Hole injection at a forward-biased Au/n-Ge contact

Problem

I take a planar Au contact on n-type Ge with donor density N_D = 10¹⁶ cm⁻³ at a uniform temperature T = 300 K. It is forward-biased to an electron current density J_n = 100 A/cm². Behind the depletion layer lies a neutral region of thickness L = 200 µm, ending at an ohmic contact that holds the hole density at its equilibrium value. The band gap is E_g = 0.66 eV (compiled value, Wing 2021). The remaining parameters are assumed, so the results belong to a model contact:

Electron barrier height: Φ_B = 0.45 eV
Richardson constant: A* = 100 A/(cm²·K²)
Effective densities of states: N_c = 10¹⁹ cm⁻³, N_v = 5 × 10¹⁸ cm⁻³
Mobilities: μ_n = 4000 cm²/(V·s), μ_p = 2000 cm²/(V·s)

I want (a) the injection ratio γ = J_p/J_n when drift carries the injected holes, (b) its value here, and (c) its change when I double the current or the doping.

Premises

I write q for the elementary charge and V_T = kT/q. The coordinate x runs from the depletion edge, x = 0, to the back contact, x = L. Currents and the field E count positive along x, the direction of forward current.

The donors are fully ionised, the carriers obey Boltzmann statistics, and the mobilities are constant, with diffusion coefficients D = μV_T. I omit generation and recombination between the contacts, so in the steady state J_n and J_p are each independent of x. The neutral region is at low injection, p ≪ N_D.

Electrons cross the barrier by thermionic emission, with Φ_B independent of bias and doping. Both quasi-Fermi levels are flat across the depletion layer. That of the holes coincides with the Fermi level of the metal, and that of the electrons lies qV above it, V being the voltage across the junction.

Solution

(a) Thermionic emission gives

J_n = J_s[exp(V/V_T) − 1], with J_s = A*T² exp(−Φ_B/kT).  (1)

At the depletion edge the splitting of the quasi-Fermi levels fixes np = n_i² exp(V/V_T), where n_i² = N_cN_v exp(−E_g/kT). I put n = N_D and p₀ = n_i²/N_D, and eliminate V with (1). The excess hole density there is

Δp = p(0) − p₀ = p₀J_n/J_s.  (2)

In the neutral region I take the electron current as drift, and check this in (b). The field is then uniform, E = J_n/(qμ_nN_D). I measure the voltage across the region by

u = EL/V_T = J_n/J_c, with J_c = qμ_nN_DV_T/L.

The hole current is the sum of drift and diffusion:

J_p = qμ_pEp − qD_p dp/dx.

With J_p constant, the solution that meets p(0) = p₀ + Δp and p(L) = p₀ is

p(x) = p₀ + Δp[1 − exp(−u(1 − x/L))]/[1 − exp(−u)].

Substituting it back, I find

J_p = qμ_pE{p₀ + Δp/[1 − exp(−u)]}.

I divide by J_n = qμ_nN_DE and insert (2):

γ = (μ_p/μ_n)(n_i²/N_D²){1 + (J_n/J_s)/[1 − exp(−J_n/J_c)]}.  (3)

At x = 0 the diffusion term makes up less than a fraction exp(−u) of J_p, so drift carries the injected holes when J_n ≫ J_c. If J_n ≫ J_s as well, (3) reduces to

γ = (μ_p/μ_n)(n_i²/N_D²)(J_n/J_s).  (4)

The hole density and the field each grow in proportion to J_n, so J_p grows as J_n² and γ as J_n. At fixed J_n each of the two is proportional to 1/N_D, which gives the inverse square of the doping. By (2), low injection requires J_n ≪ J_sN_D²/n_i².

(b) With V_T = 25.9 mV the data give

n_i = 2.02 × 10¹³ cm⁻³
n_i²/N_D² = 4.09 × 10⁻⁶
J_s = 9.00 × 10⁶ A/cm² × exp(−17.41) = 0.248 A/cm²
E = (100 A/cm²)/(6.41 A/(V·cm)) = 15.6 V/cm
J_c = 8.28 A/cm²

Thus J_n/J_c = 12.1 and J_n/J_s = 403, and both conditions for (4) are met. The injection ratio is

γ = 0.50 × 4.09 × 10⁻⁶ × (100 A/cm²)/(0.248 A/cm²) = 8.24 × 10⁻⁴,

and the hole current density is J_p = γJ_n = 82.4 mA/cm². Equation (3) gives a value higher by 0.25 %.

I check three premises. First, p(0) = 1.65 × 10¹³ cm⁻³, or 0.00165 of N_D, so the injection is low.

Second, neutrality makes dn/dx = dp/dx, and this gradient is steepest at x = L. There the electron diffusion current has a magnitude Δp/{N_D[1 − exp(−u)]} = 0.00165 relative to J_n, which supports taking the electron current as drift.

Third, the built-in voltage is V_bi = Φ_B/q − V_T ln(N_c/N_D) = 0.271 V, while (1) gives V = 0.155 V. A band bending of 4.5 V_T remains, so the electrons still have a barrier to cross.

(c) By (4), doubling J_n doubles γ to 0.00165. Doubling N_D at the original current divides γ by four, to 2.06 × 10⁻⁴, since J_s is unchanged. It also halves u, to 6.04, so I check both cases against (3). That gives 0.00165 and 2.07 × 10⁻⁴, each within 1 % of the value from (4).

For J_n → 0, (3) tends to the constant (μ_p/μ_n)(n_i²/N_D²)(1 + J_c/J_s) = 7.03 × 10⁻⁵. At 100 A/cm² the field in the neutral region has therefore raised the injection ratio of the model contact by a factor of 11.7 over its low-current value.

At what current does the field begin to raise the injection ratio? I plot (3) and its drift limit (4) against $J_n$ for $N_D$ = 10¹⁶ cm⁻³, with the other parameters as in the problem: γ leaves its low-current plateau around $J_c$ = 8.28 A/cm² and joins the straight line of (4) at a few times $J_c$. The third curve shows that doubling the doping only about halves the plateau, whereas it divides γ by four once drift carries the holes.

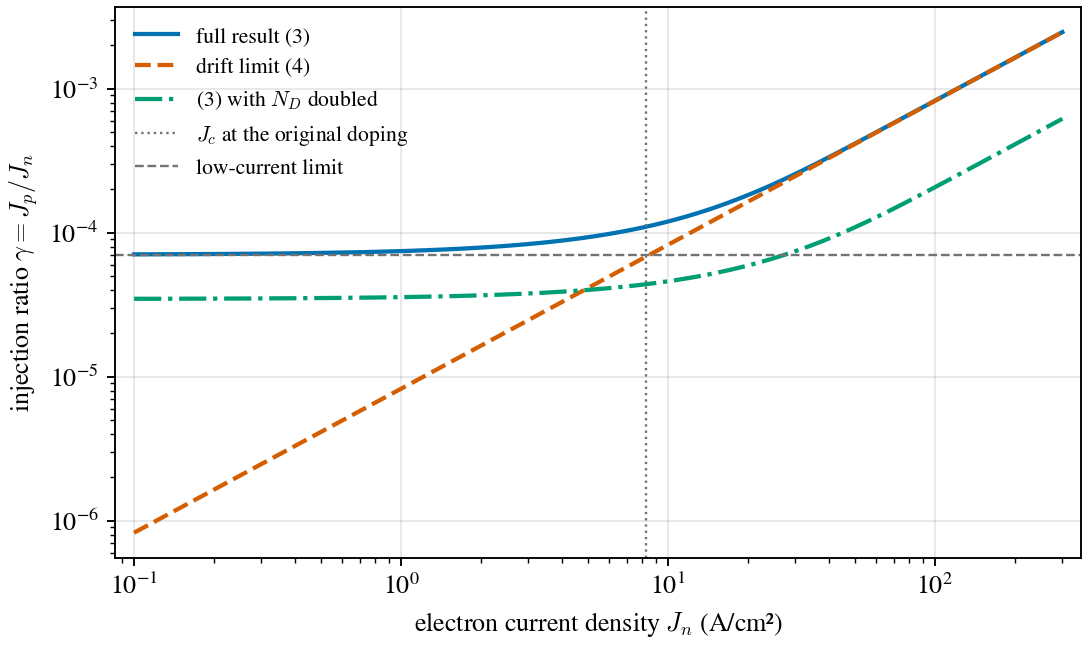

